Dear colleague,

The first calculation below is **wrong**: it fits the Kane energy $E_P$ to one mass with the remote-band parameter $F$ assumed zero, and so misses the velocity of the massless Kane fermions. It then joins that $E_P$ to an $F$ from another parameter set, and so misses the calibration mass too.

Take a model zinc-blende alloy of the Hg$_{1-x}$Cd$_x$Te kind, in which composition changes the gap $E_g=E(\Gamma_6)-E(\Gamma_8)$ and leaves the other parameters fixed. The $\Gamma_7$ level lies an assumed $\Delta$ = 1.0 eV below $\Gamma_8$. All numbers are the model's. Suppose your calibration sample has the gap $E_0$ = 1.0 eV and gives the made-up readings $m_0/m^*$ = 14 and $g^*$ = −4, with $m_0$ the free-electron mass. I use three relations, derived below:

$$\frac{m_0}{m^*}=1+2F+E_P\,b(E_g),\qquad b(E_g)=\frac13\left[\frac{2}{E_g}+\frac{1}{E_g+\Delta}\right],\tag{1}$$

$$g^*=2-\frac{2E_P\Delta}{3E_g(E_g+\Delta)},\tag{2}$$

$$v=\sqrt{E_P/3m_0}\quad\text{at }E_g=0.\tag{3}$$

**The wrong attempt**

1. Fit the calibration mass with (1), assuming $F_A$ = 0. This gives set A, with $E_P^A$ = 15.6 eV.
2. A second set B for the same alloy has an assumed $F_B$ = −1. To include the remote bands, adopt the pair $(E_P^A,F_B)$.
3. At $E_g$ = 20 meV, (1) then gives $m^*$ = 0.00191 $m_0$, and at zero gap (3) gives $v$ = 956 km/s. Both are wrong.

**The symptom**

Put the pair back into (1) at $E_0$. It returns $m_0/m^*$ = 12.0 instead of 14, so it misses the very reading to which $E_P^A$ was fitted. The discrepancy is $2(F_B-F_A)$. Equation (2) fails too, giving $g^*$ = -3.2 instead of −4.

**The faulty lines**

The mismatch in the calibration mass comes from line 2. One mass fixes the sum $2F+E_P\,b(E_0)$, so a fitted $E_P$ belongs to the $F$ used in the fit. Changing $F$ by $\delta F$ requires

$$\delta E_P=-\frac{2\,\delta F}{b(E_0)}.\tag{4}$$

Line 2 omits this shift. Set A has already absorbed the remote bands' contribution to the mass into $E_P^A$, and adding $F_B$ counts it twice.

The wrong $g^*$ and $v$ come from line 1. Equations (2) and (3) contain no $F$, so their error is that of $E_P^A$, which was fitted assuming $F_A$ = 0 and which line 2 leaves uncorrected.

**The mended derivation**

Take as basis the products of spin with an orbital $S$ (representation $A_1$ of $T_d$) and orbitals $X_j$ ($T_2$). Let the $\mathbf k\cdot\mathbf p$ coupling be spin independent, and drop inversion-asymmetry terms and remote contributions to $g^*$. Since $\mathbf k$ transforms as $T_2$, and $T_2\otimes T_2$ contains $A_1$ once, a single constant couples $\Gamma_6$ to $\Gamma_8+\Gamma_7$:

$$\langle S|H|X_j\rangle=iPk_j,\qquad E_P=2m_0P^2/\hbar^2,$$

with phases chosen to make $P$ real. The $\Gamma_6$ diagonal block, which defines $F$, is $E_g+(1+2F)\hbar^2k^2/2m_0+\mu_B\boldsymbol\sigma\cdot\mathbf B$, where $\mu_B=e\hbar/2m_0$ and $\boldsymbol\sigma$ denotes the Pauli matrices.

The operator $\mathbf L\cdot\boldsymbol\sigma$, with $(L_l)_{ij}=-i\epsilon_{ijl}$, equals $1$ on $\Gamma_8$ and $-2$ on $\Gamma_7$. Summing over repeated indices, the projectors are therefore

$$\Pi^{(8)}_{ij}=\tfrac13(2\delta_{ij}-i\epsilon_{ijl}\sigma_l),\qquad \Pi^{(7)}_{ij}=\tfrac13(\delta_{ij}+i\epsilon_{ijl}\sigma_l).$$

For electron charge $-e$, $\mathbf k\times\mathbf k=-ie\mathbf B/\hbar$. For $E_g>0$ and $Pk\ll E_g$, with $k$ in a field of the order of the inverse magnetic length, second-order perturbation theory adds to the $\Gamma_6$ block

$$P^2k_i\left[\frac{\Pi^{(8)}_{ij}}{E_g}+\frac{\Pi^{(7)}_{ij}}{E_g+\Delta}\right]k_j=E_P\,b\,\frac{\hbar^2k^2}{2m_0}-\frac{E_P}{3}\left[\frac1{E_g}-\frac1{E_g+\Delta}\right]\mu_B\boldsymbol\sigma\cdot\mathbf B.$$

Matching the total to $E_g+\hbar^2k^2/2m^*+\tfrac12g^*\mu_B\boldsymbol\sigma\cdot\mathbf B$ gives (1) and (2).

At $B=0$, $k_i\Pi^{(8)}_{ij}k_j=\tfrac23k^2$. Call the $\Gamma_8$ states with angular momentum $\pm1/2$ along $\mathbf k$ light, and those with $\pm3/2$ heavy. The coupling conserves this component, so each $\Gamma_6$ state couples to one light state with strength $\sqrt{2/3}\,Pk$, lowering its diagonal energy by $2P^2k^2/3E_g$, and to no heavy state. Define the Luttinger parameters by the heavy and light energies $-(\gamma_1\mp2\gamma_2)\hbar^2k^2/2m_0$ along [001], with $\gamma_3$ replacing $\gamma_2$ along [111]. If primes mark the values without the $\Gamma_6$ coupling, then

$$\gamma_1=\gamma_1'+\frac{E_P}{3E_g},\qquad\gamma_{2,3}=\gamma_{2,3}'+\frac{E_P}{6E_g}.$$

At $E_g=0$, $\Gamma_6$ and $\Gamma_8$ are degenerate and the same coupling acts in first order. To that order in $k$ the energies are $0$ and $\pm\sqrt{2/3}\,Pk=\pm\hbar vk$, which is (3).

Now determine both parameters from your sample. Equation (2) contains no $F$ and gives $E_P$ = 18 eV. Equation (1) then gives $F$ = -1.0. This agrees with $F_B$, and $E_P$ exceeds $E_P^A$ by the 2.40 eV that (4) demands.

**The size of the error**

The first three rows hold at $E_g$ = 20 meV and the last at zero gap. The error is the ratio of wrong to mended, minus one.

| Quantity | Wrong | Mended | Error (%) |
|---|---|---|---|
| $m^*/m_0$ | 0.00191 | 0.00165 | 15.4 |
| $g^*$ | -508 | -586 | -13.4 |
| $\gamma_1-\gamma_1'=2(\gamma_{2,3}-\gamma_{2,3}')$ | 260 | 300 | -13.3 |
| $v$ (km/s) | 956 | 1027 | -6.9 |

At this small gap the term $2F$ makes up just 0.33 % of $m_0/m^*$ in magnitude. The error in the table comes from $E_P^A$, which was fixed at the wide calibration gap. With $r=E_P^A/E_P$ = 0.867, the wrong-to-mended ratios tend as $E_g\to0^+$ to $1/r$ for the mass and $r$ for $g^*$, while the ratio of velocities is $\sqrt r$. Tuning your alloy to zero gap therefore does not remove the error. Nor does going back to set A, which restores the calibration mass but keeps the wrong $g^*$ and the wrong $v$. To remove the error, take $E_P$ from the $g^*$ reading by (2), then $F$ from the mass by (1).

How much of the error survives as the gap closes? The plot shows the errors in $m^*$ and $g^*$ against $E_g$ for the pair $(E_P^A,F_B)$ and for set A, with $\Delta$ = 1.0 eV and each choice of $E_P$ and $F$ held fixed. Set A gives the right mass at the calibration gap $E_0$ = 1.0 eV, but toward zero gap both mass errors approach 15.4 %, while the error in $g^*$, the same for both choices, approaches -13.3 %.

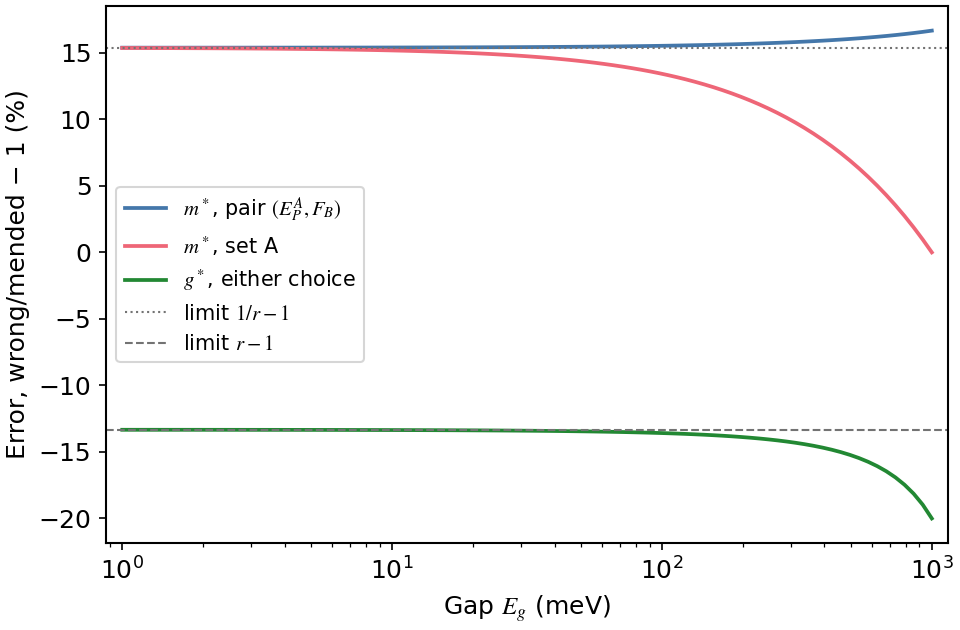

